# Flux dependence and reversal of ion-beam-induced crystallisation: a worked problem

In the model of this page, an ion beam acts on the interface between amorphous and crystalline silicon in two ways. It makes mobile defects whose hops transfer material to the crystal, and it turns crystal at the interface into amorphous material. Because the defects recombine in pairs, the first rate grows as the square root of the ion flux, while the second grows linearly. The interface velocity therefore rises with flux, passes through a maximum and changes sign.

## Problem

A Si crystal carries an amorphous surface layer of thickness $d$ = 100 nm. It is held at $T$ = 550 K and irradiated at normal incidence with a continuous beam of 3 MeV Au ions. The flux $f$ is the number of ions arriving per unit area and unit time. The interface velocity $v$ is **positive when the crystal grows** and the amorphous layer thins. Boltzmann's constant is $k$ and Planck's constant is $h$.

### Premises

The results hold under the following premises.

1. **Generation.** Each ion leaves $g$ mobile defects per unit path length. The source $gf$, in defects per unit volume and time, is treated as uniform in space and constant in time.
2. **Migration.** The defects are of one kind and behave alike in both phases. Each makes uncorrelated hops of length $a$ in random directions at the total rate $\Gamma=\nu\,e^{-E/kT}$, where $E$ is the migration energy and $\nu$ the attempt frequency. Their motion is described by continuum diffusion.
3. **Recombination.** Two defects annihilate when their separation falls to the capture radius $r_c$. The rate is that of steady diffusion towards one defect in a uniform background of the others. Neither the interface nor the outer surface absorbs defects, and there is no other loss until part (f).
4. **Crystallisation.** Each hop made within a slab of thickness $w$ at the interface adds, on average, a net volume $\Lambda$ to the crystal. The defect survives the hop.
5. **Amorphisation.** Each ion crosses the interface and there turns a volume $A$ of crystal into amorphous material.
6. **Geometry and temperature.** The interface stays planar and at the stated temperature. The two phases have equal density, neither nucleates inside the other, and premises 4 and 5 account for all motion of the interface.

The parameters $g$, $a$, $\nu$, $E$, $r_c$, $w$, $\Lambda$ and $A$ are independent of flux, temperature and interface depth. The species and energy of the ion enter through $g$ and $A$.

### Data

All values in the table are assumed parameters of a model system. The numerical results belong to this model and are not measured properties of Au-irradiated Si.

| Quantity | Symbol | Assumed value |
|---|---|---|
| Mobile defects per ion and unit path | $g$ | 2 nm⁻¹ |
| Migration energy | $E$ | 1.2 eV |
| Hop length | $a$ | 0.25 nm |
| Capture radius | $r_c$ | 0.5 nm |
| Thickness of the interface slab | $w$ | 0.5 nm |
| Volume crystallised per hop | $\Lambda$ | 0.02 nm³ |
| Volume amorphised per ion | $A$ | 3 nm³ |

The attempt frequency is assumed to equal the Debye frequency, $\nu=k\theta_D/h$, with the compiled Debye temperature of Si, $\theta_D$ = 645 K (Råsander 2015).

Three fluxes are to be compared: $f_1$ = 1.0 × 10¹¹ cm⁻² s⁻¹, $f_2$ = 1.0 × 10¹² cm⁻² s⁻¹ and $f_3$ = 5.0 × 10¹² cm⁻² s⁻¹.

### Tasks

- **(a)** Find the defect concentration after the beam is switched on. Evaluate its steady value and its rise time at $f_2$.
- **(b)** Show that the steady velocity has the form $v=Bf^{1/2}e^{-E/2kT}-Af$. Evaluate $B$, and $v$ at $f_2$.
- **(c)** Find the flux at which the motion reverses, the flux of fastest growth and the greatest velocity. Compare the three given fluxes.
- **(d)** Find the shortest time in which the layer can be regrown at 550 K, and the fluence this takes. Which fluxes regrow it in 10000 s, and which of them needs the smaller fluence?
- **(e)** Find the temperatures at which the motion reverses for $f_2$ and $f_3$. Repeat the search for the fastest growth at 530 K and 570 K, and find the apparent activation energy of $v$ at fixed flux.
- **(f)** Add fixed sinks that remove defects at a rate proportional to their concentration. How does the reversal flux change?

## Solution

The working units are nanometres and seconds. In these units $f_2$ = 0.010 nm⁻² s⁻¹.

### (a) Defect concentration

**Hop rate and diffusivity.** The attempt frequency is $\nu=k\theta_D/h$ = 1.34 × 10¹³ s⁻¹. At 550 K the thermal energy is $kT$ = 0.04740 eV, so $E/kT$ = 25.32 and

$\Gamma=\nu\,e^{-E/kT}$ = 1.34 × 10¹³ s⁻¹ × 1.01 × 10⁻¹¹ = 136 s⁻¹.

In a time $t$ a defect makes $\Gamma t$ uncorrelated hops on average, so its mean square displacement is $\Gamma t a^2$. In three dimensions this equals $6Dt$, which gives the diffusivity

$D=\Gamma a^2/6$ = 1.41 nm²/s.

**Recombination coefficient.** Put the origin on one defect. Both partners of a pair move independently, so their separation diffuses with the coefficient $2D$. The concentration $c(r)$ of the other defects obeys the steady diffusion equation, vanishes at $r_c$ and tends to the mean concentration $n$ far away:

$$\frac{1}{r^2}\frac{d}{dr}\left(r^2\frac{dc}{dr}\right)=0,\qquad c(r)=n\left(1-\frac{r_c}{r}\right).$$

The inward current through a sphere around the origin is the rate at which the chosen defect meets a partner:

$$J=4\pi r^2\,(2D)\,\frac{dc}{dr}=8\pi r_cDn .$$

There are $nJ/2$ encounters per unit volume and time, where the factor $1/2$ prevents each pair from being counted twice. Each encounter removes two defects, so the loss rate is $nJ=Kn^2$, with

$$K=8\pi r_cD=V_c\,\Gamma,\qquad V_c=\frac{4\pi}{3}\,r_ca^2 . \tag{1}$$

The volume $V_c$ is independent of temperature, so $K$ has the activation energy of the hop rate. With the data, $V_c$ = 0.131 nm³ and

$K$ = 0.131 nm³ × 136 s⁻¹ = 17.8 nm³/s.

**Rate equation.** Generation and recombination together give

$$\frac{dn}{dt}=gf-Kn^2 . \tag{2}$$

Let the beam be switched on at $t=0$, with $n(0)=0$. Write $n=n_sy$ with $n_s=(gf/K)^{1/2}$, and measure time in units of $\tau=(gfK)^{-1/2}$. Equation (2) becomes $\tau\,dy/dt=1-y^2$, whose solution with $y(0)=0$ is a hyperbolic tangent:

$$n(t)=n_s\tanh\frac{t}{\tau},\qquad n_s=\left(\frac{gf}{K}\right)^{1/2},\qquad \tau=\frac{1}{(gfK)^{1/2}} . \tag{3}$$

The rise time $\tau$ equals $n_s/gf$, the steady population divided by its rate of supply. It is therefore also the mean lifetime of a defect in the steady state.

At $f_2$ the source is $gf_2$ = 0.0200 nm⁻³ s⁻¹. Then

$n_s$ = (0.0200 nm⁻³ s⁻¹ / 17.8 nm³ s⁻¹)$^{1/2}$ = 0.0336 nm⁻³,

which is **3.36 × 10¹⁹ cm⁻³**. The rise time is $\tau=n_s/gf_2$ = **1.68 s**.

### (b) Interface velocity

The interface slab holds $nw$ defects per unit area. Each hops $\Gamma$ times per unit time, and each hop adds the volume $\Lambda$ to the crystal. A volume gained per unit area and time is a velocity, so crystallisation advances the interface at $\Lambda w\Gamma n$. The ions remove a crystal volume $Af$ per unit area and time. The net velocity is

$$v=\Lambda w\Gamma n-Af . \tag{4}$$

In the steady state $n=n_s$. Equations (1) and (3) then give the crystallisation term

$$v_c=\Lambda w\Gamma\left(\frac{gf}{V_c\Gamma}\right)^{1/2}=\Lambda w\left(\frac{g\,\Gamma f}{V_c}\right)^{1/2}.$$

Inserting $\Gamma=\nu e^{-E/kT}$ yields the required form:

$$\boxed{\,v=Bf^{1/2}e^{-E/2kT}-Af\,},\qquad B=\Lambda w\left(\frac{g\nu}{V_c}\right)^{1/2}. \tag{5}$$

The square root of the flux comes from the quadratic loss term in Eq. (2). The halved activation energy has the same origin. Heating raises the hop rate of each defect in proportion to $\Gamma$, but it also speeds up recombination and lowers the population in proportion to $\Gamma^{-1/2}$. The product varies as $\Gamma^{1/2}$.

With $\Lambda w$ = 0.0100 nm⁴ and $g\nu/V_c$ = 2.05 × 10¹⁴ nm⁻⁴ s⁻¹, the coefficient is

$B$ = **1.43 × 10⁵ nm² s$^{-1/2}$**.

Since $f^{1/2}$ has the unit nm⁻¹ s$^{-1/2}$, the product $Bf^{1/2}$ is in nm/s, as is $Af$. At $f_2$ the two terms are

$v_c$ = 0.0100 nm⁴ × 136 s⁻¹ × 0.0336 nm⁻³ = 0.0455 nm/s,

$Af_2$ = 3 nm³ × 0.0100 nm⁻² s⁻¹ = 0.0300 nm/s.

Their difference is $v$ = **0.0155 nm/s**. It is positive, so the crystal grows.

### (c) Reversal and fastest growth

**Reversal.** Set $v=0$ in Eq. (5) and divide by $f^{1/2}$. The nonzero root is the reversal flux

$$\boxed{\,f_R=\left(\frac{B}{A}\right)^2e^{-E/kT}\,}. \tag{6}$$

The prefactor is $f_0=(B/A)^2$ = 2.28 × 10⁹ nm⁻² s⁻¹. At 550 K,

$f_R$ = 2.28 × 10⁹ nm⁻² s⁻¹ × 1.01 × 10⁻¹¹ = 0.0230 nm⁻² s⁻¹,

which is **2.30 × 10¹² cm⁻² s⁻¹**.

**Fastest growth.** Equation (6) gives $Be^{-E/2kT}=Af_R^{1/2}$. With the reduced variable $s=(f/f_R)^{1/2}$, Eq. (5) becomes

$$v=Af_R\,(s-s^2)=\frac{Af_R}{4}\left[1-(2s-1)^2\right]. \tag{7}$$

The first form shows that the crystal grows for $0<f<f_R$ and that the amorphous layer thickens for $f>f_R$. The second shows that $v$ is greatest at $s=1/2$. The flux of fastest growth $f_*$ and the greatest velocity are therefore

$$\boxed{\,f_*=\frac{f_R}{4},\qquad v_{\max}=\frac{Af_R}{4}=Af_*\,}. \tag{8}$$

At this flux $v_c=2Af_*$, so amorphisation undoes half of the crystallisation. Numerically, $f_*$ = **5.76 × 10¹¹ cm⁻² s⁻¹** and

$v_{\max}$ = 3 nm³ × 0.00576 nm⁻² s⁻¹ = **0.0173 nm/s**.

**Comparison of fluxes.** The table lists the steady values at 550 K in order of rising flux. Its last column, $v/f$, is the net volume crystallised per ion.

| Flux | $f$ (cm⁻² s⁻¹) | $v_c$ (nm/s) | $Af$ (nm/s) | $v$ (nm/s) | $v/f$ (nm³) |
|---|---|---|---|---|---|
| $f_1$ | 10¹¹ | 0.0144 | 0.00300 | 0.0114 | 11.4 |
| $f_*$ | 5.76 × 10¹¹ | 0.0345 | 0.0173 | 0.0173 | 3 |
| $f_2$ | 10¹² | 0.0455 | 0.0300 | 0.0155 | 1.55 |
| $f_R$ | 2.30 × 10¹² | 0.0691 | 0.0691 | 0 | 0 |
| $f_3$ | 5 × 10¹² | 0.102 | 0.150 | −0.0482 | −0.964 |

The tenfold increase from $f_1$ to $f_2$ raises the velocity by a factor of 1.36. The flux $f_2$ already lies beyond the maximum, so a further increase slows the growth. At $f_3$ the motion is reversed, and the amorphous layer thickens at 0.0482 nm/s.

**The balance per ion.** Substituting $n_s=gf\tau$ in Eq. (4) gives

$$\frac{v}{f}=\Lambda\,(gw)\,(\Gamma\tau)-A .$$

Here $gw$ is the number of defects that one ion makes in the slab, and $\Gamma\tau$ is the mean number of hops in the life of a defect. Raising the flux shortens that life as $f^{-1/2}$ and leaves the loss $A$ per ion unchanged. Growth requires more than $A/(\Lambda gw)$ = 150 hops per defect. A defect makes 228 hops at $f_2$ and 102 at $f_3$, in agreement with the signs in the table.

### (d) Regrowth time and fluence

**Shortest time.** At a steady velocity $v>0$ the layer is consumed in the time $d/v$. The shortest such time is

$t_{\min}=d/v_{\max}$ = 100 nm / (0.0173 nm/s) = **5790 s**.

The fluence $\Phi$ is the flux multiplied by the time. From Eq. (7),

$$\Phi=\frac{fd}{v}=\frac{d}{A}\,\frac{1}{(f_R/f)^{1/2}-1}. \tag{9}$$

This rises monotonically with flux and diverges as $f$ approaches $f_R$. At $f_*$ the second factor equals 1, so the fluence for fastest regrowth is independent of temperature:

$\Phi_*=d/A$ = 100 nm / 3 nm³ = 33.3 nm⁻², or **3.33 × 10¹⁵ cm⁻²**.

**Start-up delay.** The defect population needs time to build up. Inserting Eq. (3) in Eq. (4) and integrating gives the displacement of the interface since the beam was switched on:

$$X(t)=v_c\,\tau\ln\cosh\frac{t}{\tau}-Aft .$$

Because $\ln\cosh u=u-\ln2+\ln(1+e^{-2u})$, the displacement tends to $vt-v_c\tau\ln2$ for $t\gg\tau$. The interface thus lags behind steady motion by the time $(v_c/v)\,\tau\ln2$. At $f_*$ the ratio $v_c/v$ is 2 and $\tau$ = 2.21 s, so the delay is $2\tau\ln2$ = 3.07 s. This is less than a thousandth of $t_{\min}$. The rest of the solution uses the steady velocity.

**Regrowth in a prescribed time.** Consuming the layer in 10000 s requires $v$ = 0.0100 nm/s, so $v/v_{\max}$ = 0.579. Solving Eq. (7) for $s$ gives $2s=1\pm(1-v/v_{\max})^{1/2}$. Since $f=f_*(2s)^2$, two fluxes produce this velocity:

$$f_\pm=f_*\left[1\pm\left(1-\frac{v}{v_{\max}}\right)^{1/2}\right]^2. \tag{10}$$

They are $f_-$ = **7.10 × 10¹⁰ cm⁻² s⁻¹** and $f_+$ = **1.57 × 10¹² cm⁻² s⁻¹**. The corresponding fluences are 7.10 × 10¹⁴ cm⁻² and 1.57 × 10¹⁶ cm⁻². The lower flux regrows the same layer in the same time with a fluence smaller by a factor of 22.1.

### (e) Temperature dependence

**Reversal temperature.** At fixed flux the first term of Eq. (5) increases with temperature and the second is constant. For $f<f_0$ the velocity therefore changes sign at one temperature, found by setting $f_R=f$ in Eq. (6):

$$T_R=\frac{E}{k\ln(f_0/f)} . \tag{11}$$

The crystal grows above $T_R$ and recedes below it. With $E/k$ = 1.393 × 10⁴ K, the two fluxes give

- for $f_2$: $T_R$ = 1.393 × 10⁴ K / 26.15 = **532.5 K**;
- for $f_3$: $T_R$ = 1.393 × 10⁴ K / 24.54 = **567.4 K**.

Starting from 550 K, cooling by 17.5 K stops the growth at $f_2$, and heating by 17.4 K stops the amorphisation at $f_3$.

**Fastest growth at other temperatures.** By Eqs. (6) and (8), $f_R$, $f_*$ and $v_{\max}$ all carry the factor $e^{-E/kT}$, with the full migration energy.

| $T$ (K) | $f_R$ (cm⁻² s⁻¹) | $f_*$ (cm⁻² s⁻¹) | $v_{\max}$ (nm/s) | $t_{\min}$ (s) |
|---|---|---|---|---|
| 530 | 8.86 × 10¹¹ | 2.21 × 10¹¹ | 0.00664 | 1.50 × 10⁴ |
| 550 | 2.30 × 10¹² | 5.76 × 10¹¹ | 0.0173 | 5790 |
| 570 | 5.60 × 10¹² | 1.40 × 10¹² | 0.0420 | 2380 |

Across this interval the reversal flux rises by a factor of 6.32. At 530 K both $f_2$ and $f_3$ thicken the amorphous layer, while at 570 K all three given fluxes regrow it.

The steady velocities at 530, 550 and 570 K are compared in the figure, which plots Eq. (5) against flux with all other parameters fixed and marks the three given fluxes. Each curve peaks at $f_*=f_R/4$ and crosses zero at $f_R$, beyond which the amorphous layer thickens. Heating raises the peak and moves both the peak and the reversal to higher flux, all by the same factor.

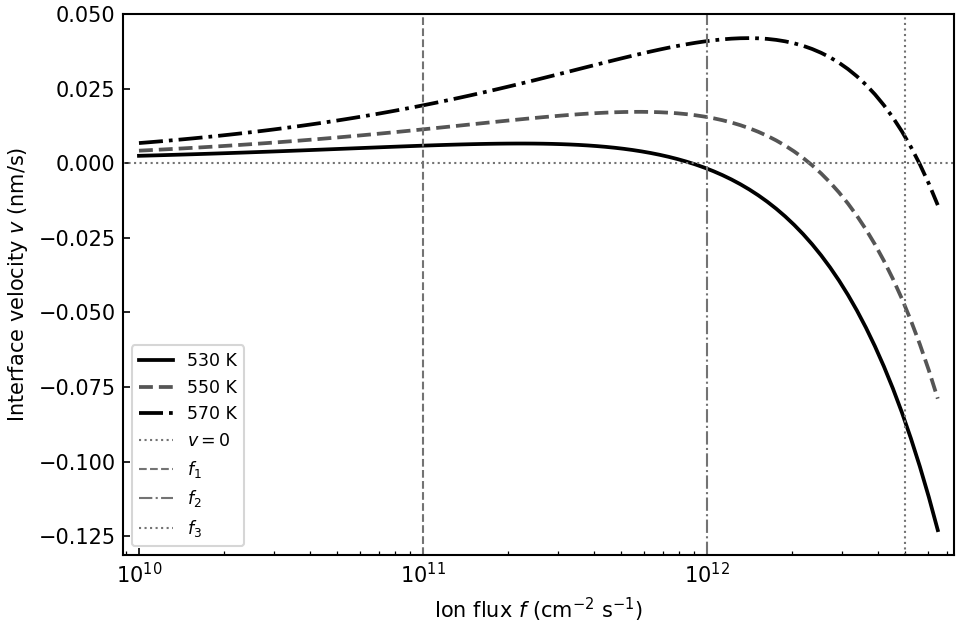

**Apparent activation energy.** For $f<f_R$, define $E_{\mathrm{app}}$ as minus the slope of $\ln v$ against $1/kT$ at fixed flux. The derivative of $v$ with respect to $1/kT$ is $-(E/2)v_c$, and Eq. (7) gives $v/v_c=1-s$. Hence

$$E_{\mathrm{app}}=-\left.\frac{\partial\ln v}{\partial(1/kT)}\right|_f=\frac{E}{2}\,\frac{v_c}{v}=\frac{E/2}{1-(f/f_R)^{1/2}} . \tag{12}$$

It tends to $E/2$ as $f\to0$, equals $E$ at $f_*$ and diverges as $f$ approaches $f_R$. At 550 K it is **0.758 eV** for $f_1$ and **1.76 eV** for $f_2$, although the model contains a single barrier of 1.2 eV. An Arrhenius plot of $v$ at fixed flux is therefore curved, whereas $\ln f_R$ against $1/kT$ is a straight line of slope $-E$.

### (f) Fixed sinks

Relax premise 3 by adding uniformly distributed sinks that remove $SDn$ defects per unit volume and time. The sink strength $S$ has the unit nm⁻² and is taken to be independent of flux and temperature. The steady form of Eq. (2) becomes

$$gf=Kn^2+SDn . \tag{13}$$

Equation (4) is unchanged, so the interface is at rest when $n=Af/(\Lambda w\Gamma)$. Insert this in Eq. (13), use $K=V_c\Gamma$ and $D=\Gamma a^2/6$, and divide by $f$:

$$g=\frac{V_cA^2}{\Lambda^2w^2\,\Gamma}\,f+\frac{Sa^2A}{6\Lambda w}.$$

Equations (5) and (6) give $f_R=\Lambda^2w^2g\Gamma/(V_cA^2)$ for the case without sinks. The reversal flux with sinks is therefore

$$f_R'=f_R\left(1-\frac{S}{S_c}\right),\qquad S_c=\frac{6\Lambda wg}{a^2A}. \tag{14}$$

With the data,

$S_c$ = 6 × 0.0100 nm⁴ × 2 nm⁻¹ / (0.0625 nm² × 3 nm³) = **0.640 nm⁻²**.

The critical strength $S_c$ does not contain the temperature. For $S<S_c$ the sinks lower the reversal flux by a constant factor and leave its activation energy equal to $E$. For $S\ge S_c$, Eq. (13) implies $n<gf/(SD)$, so that $\Lambda w\Gamma n<(S_c/S)Af\le Af$. The amorphous layer then thickens at every flux and temperature.

If pair recombination is removed altogether, $K=0$ in Eq. (13) gives $n=gf/(SD)$, and Eq. (4) becomes

$$v=Af\left(\frac{S_c}{S}-1\right).$$

This velocity is proportional to the flux and independent of temperature, and its sign is fixed by $S$. In this model, both the velocity maximum and the reversal with flux are consequences of the recombination of defects in pairs.